# Current exponent of a Sn–Bi joint with slow void nucleation

## Premises and result

A model Sn–Bi solder joint carries a constant current density $j$ and fails by an open at its cathode interface. The joint temperature $T$ is held at a set value whatever the current. Failure takes two steps in sequence.

**Nucleation.** The tensile stress at the cathode rises as $\sigma = s\,j\sqrt{t}$, and a void forms when $\sigma$ reaches a threshold $\sigma_c$. Solving for the time gives

$$t_{\rm nuc}=\frac{a}{j^2},\qquad a=\left(\frac{\sigma_c}{s}\right)^2 .$$

**Growth.** The void then spreads along the interface at speed $\mu j$ until it has covered the length $\ell$ that opens the joint. Hence

$$t_{\rm grow}=\frac{b}{j},\qquad b=\frac{\ell}{\mu}.$$

The coefficients $s$ and $\mu$ depend on temperature but not on current. The total life is $t=a/j^2+b/j$. The local current exponent is defined at fixed temperature by $n=-\,d\ln t/d\ln j$, so that

$$n=\frac{2a/j^2+b/j}{a/j^2+b/j}=1+\frac{t_{\rm nuc}}{t_{\rm nuc}+t_{\rm grow}} .$$

For positive $a$ and $b$ this lies strictly between 1 and 2. With the ratio

$$r=\frac{t_{\rm nuc}}{t_{\rm grow}}=\frac{a}{b\,j},\qquad n=1+\frac{r}{1+r},$$

the limits are plain: $n\to2$ as $j\to0$, and $n\to1$ as $j\to\infty$. Lower current lengthens both steps, but it lengthens nucleation more.

## The question

The reference state has $j_0=$ 10⁴ A/cm² and $T_0=$ 373 K. The assumed step times there are $t_{\rm nuc}=$ 3 × 10⁶ s and $t_{\rm grow}=$ 10⁶ s. They give $r_0=$ 3, $n_0=$ 1.75 and a life of 4.00 × 10⁶ s.

Starting from this state each time, one condition is changed:

- **A.** The current density is doubled.
- **B.** The current density is halved.
- **C.** The length $\ell$ that opens the joint is doubled.
- **D.** The threshold stress $\sigma_c$ is reduced to 0.8 of its value.
- **E.** The temperature is raised by 20 K.

For change E, the coefficients follow $a\propto e^{Q_n/k_BT}$ and $b\propto e^{Q_g/k_BT}$, with assumed activation energies $Q_n=$ 0.9 eV and $Q_g=$ 0.7 eV.

In which direction, and by how much, do the exponent and the life respond?

## Prediction by reasoning

The exponent depends on the conditions through $r$ alone, and it increases with $r$. Its sign of response is therefore the sign of the change in $r$.

- **A:** $r\propto1/j$ is halved, so $n$ falls. Nucleation becomes four times shorter and growth two times shorter, so the life drops to between $1/4$ and $1/2$ of its reference value.
- **B:** $r$ is doubled, so $n$ rises. The life grows by a factor between 2 and 4.
- **C:** Growth takes twice as long and nucleation is unchanged. Again $r$ is halved and $n$ falls, exactly as far as in A, but now the life increases.
- **D:** Since $a\propto\sigma_c^2$, nucleation shortens and growth does not. Both $n$ and the life fall.
- **E:** Both steps become faster. Because $Q_n>Q_g$, nucleation gains more, so $r$ and $n$ fall along with the life. With $Q_n=Q_g$ the life would still fall, but $n$ would stay unchanged.

The size of the response in $n$ follows from the slope

$$\frac{dn}{d\ln r}=\frac{r}{(1+r)^2}=(n-1)(2-n),$$

which is 0.188 at the reference state. Multiplying it by the change in $\ln r$ gives these first estimates of $\Delta n$:

- A and C, with $\Delta\ln r=-\ln2$: −0.130
- B, with $\Delta\ln r=+\ln2$: 0.130
- D, with $\Delta\ln r=2\ln(\sigma_c'/\sigma_c)$: −0.0837
- E, with $\Delta\ln r=\dfrac{Q_n-Q_g}{k_B}\left(\dfrac1{T'}-\dfrac1{T_0}\right)$: −0.0594

Here a prime marks the changed value. The curvature tells on which side these estimates err:

$$\frac{d^2n}{d(\ln r)^2}=\frac{r(1-r)}{(1+r)^3}.$$

It is negative for $r>1$, that is, while nucleation is the slower step. As long as $r$ stays above 1, the curve lies below its tangent. The true falls in $n$ are then larger than estimated, and the true rise in B is smaller.

The exponent climbs smoothly from near 1 to near 2 as nucleation takes over the life, while the straight tangent runs above it on both sides of the reference state and finally crosses the upper limit. Plotted is $n$ against $r$ on a logarithmic axis, together with the tangent at $r_0=$ 3 that gives the first estimates.

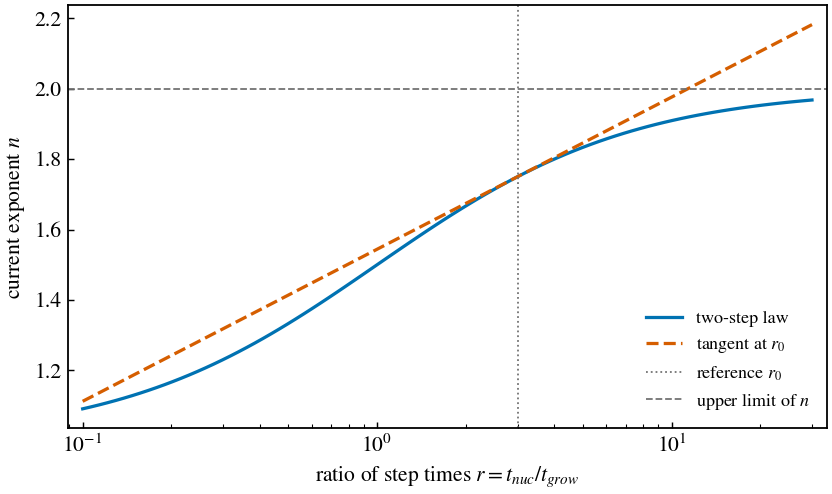

## Prediction by calculation

Let a change multiply $t_{\rm nuc}$ by $F_n$ and $t_{\rm grow}$ by $F_g$. The reference shares of the life are $t_{\rm nuc}/t=n_0-1$ and $t_{\rm grow}/t=2-n_0$. Therefore

$$\frac{t'}{t}=(n_0-1)F_n+(2-n_0)F_g,$$

$$n'=1+\frac{(n_0-1)F_n}{(n_0-1)F_n+(2-n_0)F_g}.$$

The exponent thus has a second meaning: $n_0-1$ is the weight with which a change in nucleation time enters the life.

For A, the factors are $F_n=1/4$ and $F_g=1/2$. The life ratio is 0.750 × 1/4 + 0.250 × 1/2 = 0.312, and the new exponent is 1.60. The other changes follow in the same way.

| Change | $F_n$ | $F_g$ | $t'/t$ | $n'$ | $\Delta n$ |
|---|---|---|---|---|---|
| A: $j$ doubled | 1/4 | 1/2 | 0.312 | 1.60 | −0.150 |
| B: $j$ halved | 4 | 2 | 3.50 | 1.86 | 0.107 |
| C: $\ell$ doubled | 1 | 2 | 1.25 | 1.60 | −0.150 |
| D: $\sigma_c$ reduced | 0.640 | 1 | 0.730 | 1.66 | −0.0925 |
| E: $T$ raised | 0.241 | 0.330 | 0.263 | 1.69 | −0.0639 |

All signs agree with the reasoning. The ratio $r$ stays above 1 in every case, and each $\Delta n$ lies below its tangent estimate, as the curvature requires. Rows A and C have the same exponent but opposite changes in life: $n$ records how the life is divided between the two steps, not how long it is.

## Consequence for extrapolation to low current

Suppose the reference exponent $n_0$ is kept fixed while the current density is lowered to $j_0/10$. The fixed power law predicts a life of 2.25 × 10⁸ s. The two-step law, with the same $a$ and $b$, gives 3.10 × 10⁸ s. The power law thus yields a fraction 0.726 of the model's life.

The sign of this error does not depend on the assumed times. By the definition of $n$,

$$\ln\frac{t(j)}{t(j_0)}=\int_{j}^{j_0} n(j')\,\frac{dj'}{j'} .$$

For $j<j_0$, every $n(j')$ inside the interval exceeds $n_0$, so the integral exceeds $n_0\ln(j_0/j)$. While both laws hold with constant positive $a$ and $b$, extrapolation to lower current with the exponent found at $j_0$ underestimates the life.